Dear colleague, in a model where each atom stays on the column it hits, the roughness of a cold-grown Fe film follows from counting the atoms that land on each site. I set it out as a worked problem, for a model of an Fe(001) electrode layer in a magnetic memory stack.

## Problem

Fe is deposited on a flat Fe(001) surface at 80 K. The flux delivers 0.02 atoms per site per second until the mean coverage is $\theta=$ 5 monolayers, where one monolayer means one atom per surface site. The model has these premises:

- Atoms arrive at random, independently in time and from site to site, with the same mean rate $F$ at every site.
- Each atom stays on top of the column it hits and raises it by one layer height $a$, assumed to be 0.14 nm. It needs no support from neighbouring columns and makes no transient move on impact.
- Thermal hops out of a site have an assumed total rate $\Gamma=\nu\,e^{-E/k_BT}$, with an assumed prefactor $\nu=$ 10¹³ s$^{-1}$ and an assumed barrier $E=$ 0.45 eV.

Find

1. the expected number of thermal hops per atom during deposition,
2. the distribution of column heights and the rms width $W$,
3. the fractions of columns with no atom and with exactly five atoms,
4. the growth exponent $\beta$, defined by $W\propto t^{\beta}$, and the lateral correlation of the heights,
5. the mean square width seen in a scan of $N$ columns.

The width $W$ is the standard deviation of the column height $h=na$ about its ensemble mean, where $n$ is the number of atoms in the column.

## Solution

**1. Thermal hops.** Deposition lasts $t=\theta/F=$ 5 / (0.02 s$^{-1}$) = 250 s. No atom is on the surface for longer than this, so its expected number of hops is at most

$$\Gamma t=\nu t\,e^{-E/k_BT},$$

which equals 1.12 × 10⁻¹³. The probability that an atom hops at all cannot exceed this number. I set it to zero from here on.

**2. Heights and width.** Let $P_n(t)$ be the probability that a column holds $n$ atoms. An arrival turns $n-1$ into $n$, and the next one turns $n$ into $n+1$. Hence

$$\frac{dP_n}{dt}=F\,(P_{n-1}-P_n),\qquad P_{-1}=0,\qquad P_n(0)=\delta_{n0}.$$

Multiply by $z^n$ and sum over $n$. The generating function $G(z,t)=\sum_n z^nP_n(t)$ then obeys

$$\frac{\partial G}{\partial t}=F(z-1)\,G,\qquad G(z,0)=1,$$

so that, with $\theta=Ft$,

$$G=e^{\theta(z-1)},\qquad P_n=e^{-\theta}\,\frac{\theta^n}{n!}.$$

This is the Poisson distribution. Derivatives with respect to $z$ at $z=1$ give its moments:

$$\langle n\rangle=\theta,\qquad \langle n(n-1)\rangle=\theta^2.$$

The variance is therefore $\langle n^2\rangle-\langle n\rangle^2=\theta^2+\theta-\theta^2=\theta$. Since $h=na$,

$$W=a\sqrt{\theta}.$$

For the model film, $W=$ 0.14 nm × $\sqrt{5}$ = 0.313 nm, on a mean thickness $a\theta=$ 0.700 nm. Both lengths rest on the assumed layer height and belong to the model.

**3. Fractions.** The bare fraction is $P_0=e^{-5}$, or 0.674 percent. The fraction with exactly five atoms is $P_5=e^{-5}\,5^5/5!$, or 17.5 percent. Most columns therefore differ from the mean height, although the mean coverage is a whole number of layers.

The fraction of columns with exactly five atoms peaks at the coverage of the model film, 5 monolayers, and even there it reaches only 17.5 percent. The figure shows $P_n$ for $n=0$, 1, 2 and 5 against the mean coverage $\theta$, the only parameter on which these fractions depend. From $n=1$ to 2 to 5 the maximum moves to higher coverage and becomes lower and broader, while the bare fraction only decays.

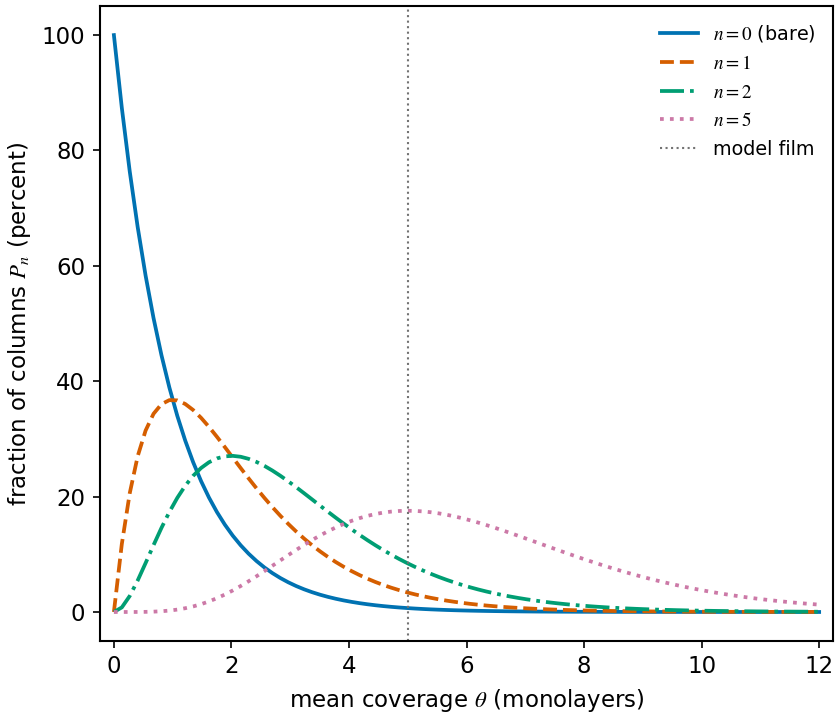

**4. Exponent and correlation.** At constant flux $W=a\sqrt{Ft}$, so

$$\beta=\frac{d\ln W}{d\ln t}=\frac12 .$$

Four times the deposition time doubles the width, to 0.626 nm at 20 monolayers.

Arrivals on different columns $i$ and $j$ are independent, so the height covariance is

$$\langle h_ih_j\rangle-\langle h_i\rangle\langle h_j\rangle=a^2\theta\,\delta_{ij}.$$

It vanishes even between nearest neighbours. For $i\neq j$ the mean square height difference is the sum of two variances,

$$\langle(h_i-h_j)^2\rangle=2a^2\theta,$$

whatever the distance. Its root is 0.443 nm for the model film.

**5. Finite scan.** A scan measures heights from its own mean $\bar h$. Write $u_i=h_i-\langle h\rangle$ and let $\bar u$ be the average of $u_i$ over the scan. Then

$$w_N^2=\frac1N\sum_{i=1}^N(h_i-\bar h)^2=\frac1N\sum_{i=1}^N u_i^2-\bar u^2 .$$

The first term has expectation $a^2\theta$. The second has expectation $a^2\theta/N$, because the $u_i$ are independent. Thus

$$\langle w_N^2\rangle=a^2\theta\left(1-\frac1N\right).$$

For every $N\ge2$ this grows linearly with $\theta$ without bound. The scan size changes the prefactor but sets no saturation width, because no process in the model couples one column to another.